# Brightness limit of a thermal ion emitter: limits and scaling

**Premises.** Ions of mass $m$ and charge $q>0$ leave a uniform emitter with a half-Maxwellian phase-space density $f=Ce^{-E_0/kT_i}$, where $E_0$ is the kinetic energy at emission. $J$ is the emitted current density. Motion is classical, nonrelativistic and collisionless in static fields. $V$ is the emitter potential minus the local potential, so $V>0$ accelerates. Brightness is $B=dI/(dA_\perp\,d\Omega)$, taken on axis.

## Dimensional analysis

The variables $B/q,\ J/q,\ kT_i,\ qV,\ m$ span three dimensions, which leaves two groups:
$$\frac BJ=g(u),\qquad u=\frac{qV}{kT_i}.$$
Mass drops out: no combination of the other variables cancels its dimension in a further independent group.

## The function $g$

Emitted current density:
$$J=q\int_{p_z>0}\frac{p_z}{m}f\,d^3p=2\pi mqC(kT_i)^2.$$
By Liouville's theorem, $f$ at a beam point equals its emitter value on trajectories from the emitter and zero on the others. With $v\,dp=dE$, $p^2=2mE$ and $E=E_0+qV$,
$$B\le q\int_0^\infty 2m(E_0+qV)\,Ce^{-E_0/kT_i}\,dE_0 .$$
Dividing by $J$ gives, for $V\ge0$,
$$\boxed{B_{\max}=\frac J\pi\left(1+\frac{qV}{kT_i}\right)}$$
For $V<0$ the integral starts at $E_0=|qV|$, and $B_{\max}=(J/\pi)e^{-|u|}$.

## Regimes

| Parameter | Small | Large | Crossover |
|---|---|---|---|
| $V>0$ | $\frac J\pi(1+u)$ | $\frac{Ju}{\pi}(1+\frac1u)$ | $V_c=kT_i/q$ |
| $T_i$ (fixed $J$, $V>0$) | $\frac{Ju}{\pi}(1+\frac1u)$ | $\frac J\pi(1+u)$ | $T_c=qV/k$ |
| $J$ | linear | linear | none |
| $m$ | no effect | no effect | none |

- The crossover is where the leading terms $J/\pi$ and $Ju/\pi$ meet, $u=1$. There $B_{\max}=2J/\pi$.
- Logarithmic slopes for $V>0$: $+u/(1+u)$ in $V$, $-u/(1+u)$ in $T_i$. Both have magnitude $1/2$ at the crossover.
- Weak retardation: $e^{-|u|}=1-|u|+u^2/2-\dots$. Value and slope join the accelerating branch at $u=0$; the second derivative jumps.

$u=qV/kT_i$ is varied on the accelerating side, $V>0$, and $B_{\max}$ is plotted in units of $J/\pi$ together with its two leading terms. The full result follows the constant term at small $u$ and the linear term at large $u$. At the crossover $u=1$, where the two terms meet, it lies a factor of 2 above both.

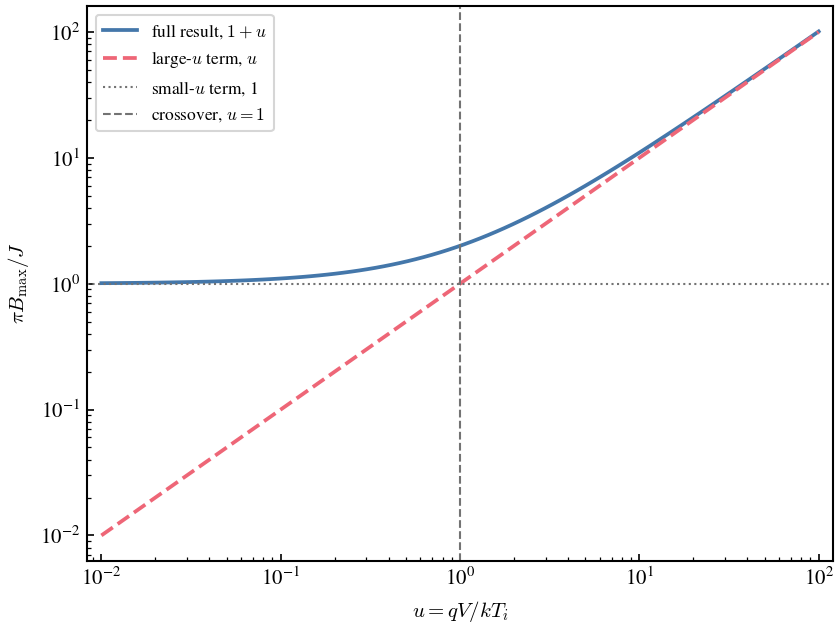

## Convergence angle

The bound on $f$ holds in every direction. For $V>0$, a cone of half-angle $\alpha$ therefore carries at most
$$J_\alpha=2\pi B_{\max}\int_0^\alpha\sin\theta\cos\theta\,d\theta=J(1+u)\sin^2\alpha .$$

- Small $\alpha$: $J_\alpha=J(1+u)\,\alpha^2(1-\alpha^2/3+\dots)$.
- $\alpha\to\pi/2$: with $\delta=\pi/2-\alpha$, $J_\alpha=J(1+u)(1-\delta^2+\dots)$.
- Crossover $J_\alpha=J$: $\tan\alpha_c=u^{-1/2}$. For $u\gg1$, $\alpha_c=u^{-1/2}(1-\frac{1}{3u}+\dots)$.

## Numbers: Cs⁺ at 10 kV

Model emitter: $q=e$, assumed $T_i=$ 1400 K, assumed $J=$ 10 A m⁻².

| Quantity | Value |
|---|---|
| $u$ | 8.29 × 10⁴ |
| $V_c$ | 0.121 V |
| $T_c$ at this $V$ | 1.16 × 10⁸ K |
| $B_{\max}$ | 2.64 × 10⁵ A m⁻² sr⁻¹ |
| Fraction of $B_{\max}$ lost by dropping the 1 | 1.21 × 10⁻⁵ |
| $\alpha_c$ | 3.47 mrad |
| $J_\alpha$ at $\alpha=$ 0.01 rad | 82.9 A m⁻² |

The model beam lies in the regime $u\gg1$: at fixed $J$, doubling $V$ or halving $T_i$ multiplies $B_{\max}$ by $(1+2u)/(1+u)=$ 1.99999.